**Premises.** Along $z$ lie a gate, a barrier ($-d<z<0$), a GaN channel ($0<z<t$) and an AlGaN buffer of thickness $L$ on a conducting substrate. The layers share one permittivity $\varepsilon$. They are uncharged apart from polarisation sheets $+\sigma_f$ at $z=0$ and $-\sigma_b$ at $z=t$, and an electron gas of sheet density $n_s$ and centroid $\bar z$ in the channel. Gate and gas share a Fermi level, the energy zero, which lies $E_F$ above the channel's conduction-band edge at $z=0$. Within each layer the field $F$ obeys $qF=dE_c/dz$, with $q>0$.

**Where "field-free" enters.** Call the field $-F_t$ in the barrier, $F_c$ behind the gas and $F_u$ in the buffer. Gauss's law gives

$$\varepsilon(F_c+F_t)=\sigma_f-qn_s,\qquad \varepsilon(F_c-F_u)=\sigma_b .$$

The band edge starts at $q\phi_b$ at the gate, falls by $qF_td$, steps down by $\Delta E_c$ and arrives at $-E_F$. Eliminating $F_t$,

$$qn_s=\sigma_f-\sigma_b-\varepsilon F_u-\frac{\varepsilon}{d}\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}\right),\qquad F_c=\frac{\sigma_b}{\varepsilon}+F_u .\tag{1}$$

The assumption $F_u=0$ leaves the density penalty $\sigma_b/q$ and the confining field $\sigma_b/\varepsilon$. Dropping it replaces $\sigma_b$ by $\sigma_b+\varepsilon F_u$ in both.

**What fixes the buffer field.** Hold the substrate at potential $-V$ relative to the gas, with a barrier $q\phi_s$ to the buffer. From $-E_F$ the band edge rises across the channel by $qF_ct+q^2n_s\bar z/\varepsilon$, since each slice of the gas adds to the field above it. It then steps up by the offset $\Delta E_b$, rises by $qF_uL$ and ends at $q(V+\phi_s)$. Hence

$$F_u=\frac{V-V_0}{t+L},\qquad V_0=\frac{\sigma_bt+qn_s\bar z}{\varepsilon}+\frac{\Delta E_b-E_F}{q}-\phi_s .\tag{2}$$

The buffer is field-free at $V=V_0$, or as $L\to\infty$ at fixed $V$.

**The first correction.** With $E_F$ and $V_0$ frozen at their field-free values, and while $n_s>0$,

$$\Delta n_s=-\frac{\varepsilon\,(V-V_0)}{q\,(t+L)},\qquad \Delta F_c=\frac{V-V_0}{t+L}.\tag{3}$$

**What fixes $E_F$.** Take one spin-degenerate subband of mass $m$ at zero temperature, in the Hartree approximation, with a hard wall at $z=0$. The trial function $\psi\propto ze^{-bz/2}$, with $bt\gg1$, has $\bar z=3/b$. Minimising the confinement energy per electron, $\hbar^2b^2/8m+3qF_c/b+33q^2n_s/(32\varepsilon b)$, gives

$$b^3=\frac{12mq}{\hbar^2}\left(F_c+\frac{11qn_s}{32\varepsilon}\right).$$

The subband level counts the Hartree term twice, and filling the subband adds $\pi\hbar^2n_s/m$:

$$E_F=\frac{\hbar^2b^2}{8m}+\frac{3qF_c}{b}+\frac{33q^2n_s}{16\varepsilon b}+\frac{\pi\hbar^2n_s}{m}.\tag{4}$$

**How large.** Model a 650 V transistor with an Al$_x$Ga$_{1-x}$N buffer, $x$ = 0.07, by these assumed parameters:

- $\sigma_f/q$ = 1.5 × 10¹³ cm$^{-2}$, $\sigma_b/q$ = 3 × 10¹² cm$^{-2}$;
- $d$ = 20 nm, $t$ = 15 nm, $L$ = 5000 nm;
- $\phi_b$ = 1.2 V, $\phi_s$ = 1 V, $\Delta E_c$ = 0.35 eV, $\Delta E_b$ = 0.1 eV;
- $\varepsilon/\varepsilon_0$ = 9, $m/m_e$ = 0.2.

The model's field-free state has $n_s$ = 8.49 × 10¹² cm$^{-2}$, $F_c$ = 6.03 × 10⁵ V/cm, $bt$ = 23 and $V_0$ = −0.23 V.

At $V=0$, equation (3) gives $\Delta n_s$ = −2.2 × 10⁹ cm$^{-2}$, under a hundredth of the penalty in magnitude. The loss equals the penalty at $V$ = 302 V. At $V$ = 650 V, $\Delta n_s$ = −6.45 × 10¹² cm$^{-2}$: more than twice the penalty, and 76% of the gas. The confining field rises to 1.90 × 10⁶ V/cm.

**What freezing costs.** Solving (1), (2) and (4) together at 650 V gives $\Delta n_s$ = −6.41 × 10¹² cm$^{-2}$, which differs from (3) by 0.6%.

Solving (1), (2) and (4) together at each $V$, with $L$ = 5000 nm and the other parameters as above, gives a loss $-\Delta n_s$ that the plot barely separates from the straight line (3). The loss passes the penalty $\sigma_b/q$ at 302 V and approaches the whole field-free density at the highest bias shown. A buffer twice as thick roughly halves the slope, yet its loss at 650 V still exceeds the penalty.

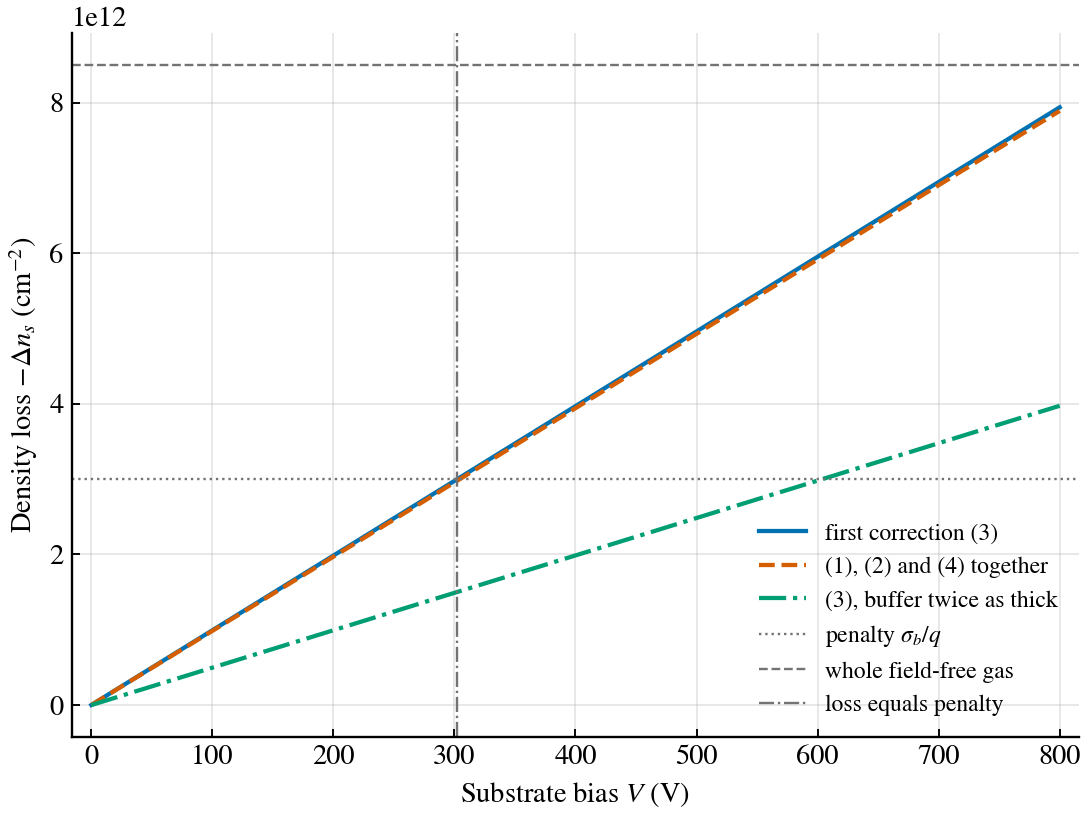

